Student: The Thomas–Fermi energy of a neutral atom goes as Z^(7/3), and the Scott correction adds Z²/2. How can a correction to a screened atom know nothing about screening?

Lecturer: We can derive it from three premises. I use atomic units, with energies in hartree and lengths in bohr.

First, N nonrelativistic electrons with two spin states surround a fixed point nucleus of charge Z, and Z is large at fixed N/Z ≤ 1.

Second, we work in the mean-field model. Orthonormal spin orbitals have occupations between 0 and 1. The energy E is the minimum of the sum of their kinetic energy, their attraction to the nucleus and the classical self-repulsion of their total density ρ. Exchange and correlation are left out.

Third, above an intermediate cut energy, levels may be counted by phase-space volume, in the potential that this counting yields. I assume that this costs an energy small compared with Z², and I drop such terms.

Student: Which levels are you counting?

Lecturer: The levels εᵢ of p²/2 + V, where V = −Z/r + U and U is the repulsive potential of the electrons. Let M(ε) be the number of states below ε, spin included, and define

S(ε) = Σ(εᵢ − ε) = −∫M(ε′) dε′,

with the sum over those states and the integral from −∞ to ε. If μ is the chemical potential, the occupied levels add up to S(μ) + μN. That counts the repulsion twice, so I subtract it once as a field energy W:

E = S(μ) + μN − W[U],  W[U] = ∫|∇U|² d³r/(8π).  (1)

This expression is stationary in μ and U. Varying μ fixes the electron number at N. The functional derivative of S with respect to U is ρ, so varying U gives Poisson's equation, ∇²U = −4πρ.

Student: I see no Z^(7/3) yet.

Lecturer: It appears when all levels are counted by phase space, which I mark with a subscript 0. Two states per phase-space volume (2π)³, with momenta filling a sphere of radius √(2(ε − V)), give

M₀(ε) = ∫[2(ε − V)]^(3/2) d³r/(3π²),  ρ = [2(μ − V)]^(3/2)/(3π²),  (2)

where a negative bracket counts as zero. Put μ = 0, V = −Zχ(x)/r and r = bZ^(−1/3)x, with b = ½(3π/4)^(2/3). Poisson's equation becomes the Thomas–Fermi equation,

χ″ = χ^(3/2)/√x,  χ(0) = 1,  χ(∞) = 0.

Its solution has the Sommerfeld tail 144/x³ and holds Z∫xχ″ dx = Z electrons, so it describes the neutral atom. With B = −χ′(0), we have U(0) = (B/b)Z^(4/3).

Now raise Z and N together. Because (1) is stationary and μ = 0, the change comes from the explicit Z in V: dE₀/dZ = −∫(ρ/r) d³r = −U(0). Integrating from Z = 0 gives

E₀ = −CZ^(7/3),  C = 3B/(7b).  (3)

To find B, substitute t = (x³χ/144)^(1/6) and u = −(16/3)^(1/3)χ′/χ^(4/3), which turns the equation into

du/dt = 8(tu² − 1)/(1 − t²u).

The tail is the point t = u = 1. There l'Hôpital's rule gives the slope √73 − 9 on the branch where t rises with x. Numerical integration back to t = 0 yields B = (3/16)^(1/3)u(0) = 1.5881, hence C = 0.7687.

Student: What is wrong with counting that way all the way down?

Lecturer: It presupposes that the reduced wavelength 1/p changes slowly with position. Near the nucleus p ≈ √(2Z/r), so d(1/p)/dr ≈ 1/√(8Zr), which is not small for r ≲ 1/Z. We therefore split the integral for S(μ) at a cut energy η < μ. Above η the third premise keeps M₀, and below η we restore M:

S(μ) = S₀(μ) + ΔS,  ΔS = S(η) − S₀(η).  (4)

Student: But you don't know the levels of the screened potential.

Lecturer: For the deep states I replace U by U(0), and I will bound the error afterwards. The levels are then hydrogenic, U(0) − Z²/(2n²), with 2n² states each. Label the cut by a real number ν through η = U(0) − Z²/(2ν²), and let K be the integer part of ν. The constant U(0) cancels in every difference εᵢ − η. Summing from n = 1 to K,

S(η) = Σ 2n²[Z²/(2ν²) − Z²/(2n²)] = Z²[K(K + ½)(K + 1)/(3ν²) − K].

On the phase-space side the turning radius is R = 2ν²/Z. With r = Rs, equation (2) gives

M₀(η) = [4/(3π)](2ZR)^(3/2) ∫₀¹ s^(1/2)(1 − s)^(3/2) ds = 2ν³/3,

since the integral equals π/16. The same relation holds at each lower energy, and dε = Z² dν/ν³, so

S₀(η) = −2Z²ν/3.

Student: Let me subtract the plain energies instead. Leaving out U(0), each shell contributes −Z², making −KZ², while phase space gives ∫ε dM₀ = −νZ². The difference (ν − K)Z² is anything between 0 and Z², depending on where you cut!

Lecturer: Your two energies belong to different numbers of electrons. S measures each level from the cut, so it charges that surplus at the cut energy, as (1) and (4) require. Write y = K + ½ and ν = y + δ, so that |δ| ≤ ½. Then K(K + ½)(K + 1)/3 = (y³ − y/4)/3, and

ΔS/Z² = ½ − y + (y³ − y/4)/(3ν²) + 2ν/3.

Insert y = ν − δ. The terms proportional to ν cancel, as −ν + ν/3 + 2ν/3 = 0, and +δ cancels against −δ. What remains is

ΔS = Z²[½ + (δ² − 1/12)/ν + δ(¼ − δ²)/(3ν²)].  (5)

The last two terms in the bracket together have magnitude at most 1/(6ν) + 1/(24ν²). For large ν, therefore, ΔS/Z² tends to ½ wherever the cut falls between shells. The sign is positive: phase-space counting binds the deep electrons too strongly.

Student: Large ν means large orbits, and U is not constant across those.

Lecturer: That limits ν from above. Since U ≥ 0, and a finite N requires μ ≤ 0, equation (2) gives ρ ≤ (2Z/r)^(3/2)/(3π²). Integrating Poisson's equation twice from the origin,

0 ≤ U(0) − U(r) ≤ [32√2/(9π)]Z^(3/2)√r.

The deep orbitals extend to radii of order R, where this bound is 64Zν/(9π). Its ratio to the level spacing Z²/ν³ is of order ν⁴/Z. When that is small, first-order perturbation theory shifts each of about 2ν³/3 states by at most order Zν, so S and S₀ change by at most order Zν⁴. This error and the remainder in (5) are both small compared with Z² if

1 ≪ ν ≪ Z^(1/4).

The choice ν = Z^(1/8) meets both conditions as Z grows. Far fewer than N states then lie below the cut, so η < μ, as required.

Student: And if I ionize the atom? Won't the electrons also readjust to your correction?

Lecturer: The bound on U holds for any N ≤ Z. To our accuracy, screening and N reach the deep levels through U(0), which cancelled. Thus (4) adds to the Thomas–Fermi form of (1) a term that depends on neither U nor μ. A constant moves no stationary point, so the potential stays as it was and

E(Z, N) = E₀(Z, N) + Z²/2.

For the neutral atom, in hartree,

E = −0.7687 Z^(7/3) + Z²/2.  (6)

Student: In a molecule, should I square the total nuclear charge?

Lecturer: No. Take fixed nuclei of charges Zⱼ and a common cut for which each νⱼ is large. Assume that the spheres of radii 2νⱼ²/Zⱼ lie far apart, so that each deep state belongs to one nucleus. Assume also that the potential of the electrons and the other nuclei is constant across each sphere to the accuracy just required. That constant replaces U(0) and cancels. Both counts below the cut are then sums over nuclei, and (5) applies to each:

E = E₀ + Σ Zⱼ²/2,

with the nuclear repulsion included in E and E₀. The added term is the same for the separated atoms, so it drops out of the dissociation energy.

Student: Try oxygen. With Z = N = 8, Z^(1/4) is 1.68, so your window for ν is shut. Does the correction still reduce the error?

Lecturer: That needs a separate test. Equation (3) gives -98.4 hartree, and (6) gives -66.4 hartree. We can compare both with the mean-field energy of oxygen by bracketing it.

For a lower bound, let Φ be the potential generated by ρ and let U be any trial potential that vanishes at infinity and has finite W[U]. Expanding W[Φ − U] ≥ 0 gives W[Φ] ≥ ∫ρU d³r − W[U]. Hence E is at least the sum over the eight lowest states in −Z/r + U, minus W[U]. Take U = q(1 − e^(−κr))/r, for which W = q²κ/4, with assumed trial values q = 7 and κ = 2.5 per bohr. A converged numerical diagonalization in radial functions rˡe^(−ar), with angular momentum l and a range of exponents a, puts the two lowest s levels and the lowest p level at -17.97, -0.63 and -0.19 hartree. The eight lowest states are two in each of these s levels and four in the p level, and the bound is

E₋ = -68.6 hartree.

For an upper bound, any orthonormal orbitals will do. Fill hydrogenic orbitals in the same configuration, with the p shell evenly occupied and assumed trial charges ζ = 7 for the s orbitals and ζ = 3 for the p orbitals. If Q(r) is the number of electrons within radius r, summing over the eight electrons gives

E₊ = Σ(ζ² − 2Zζ)/(2n²) + ½∫(Q/r)² dr = -65.7 hartree.

Student: So the corrected value lies inside the bracket, and the Thomas–Fermi value lies below it.

Lecturer: Yes. For the mean-field model of oxygen, the Thomas–Fermi energy is too low by between 29.8 and 32.7 hartree. After adding Z²/2 = 32 hartree, the error is at most 2.2 hartree, a reduction by more than a factor of ten.

To set this test of oxygen beside the large-Z result, I plot the neutral-atom energies (3) and (6), divided by Z^(7/3), against Z, with the two bounds marked at Z = 8. The corrected curve passes between the bounds, while the Thomas–Fermi constant, −0.7687 hartree, lies well below both. The gap between the curve and that constant is ½Z^(−1/3), so the relative size of the correction falls only slowly as Z grows.

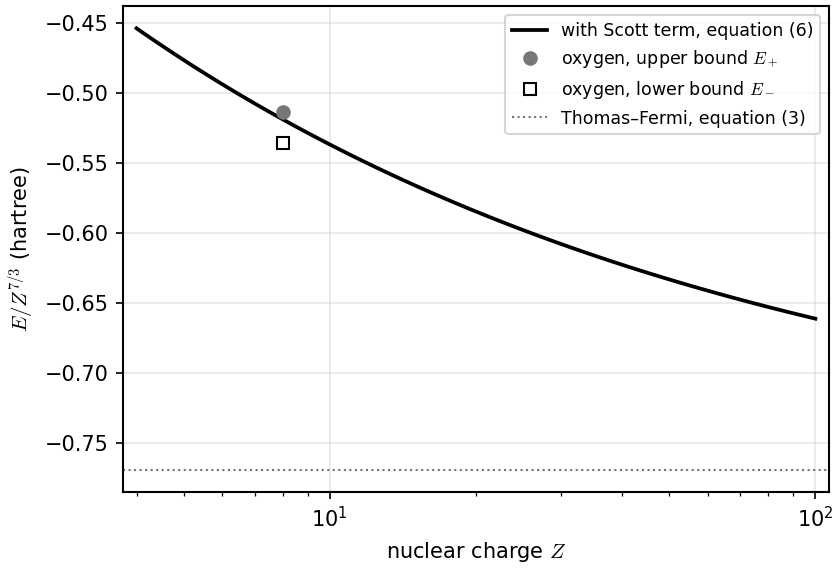

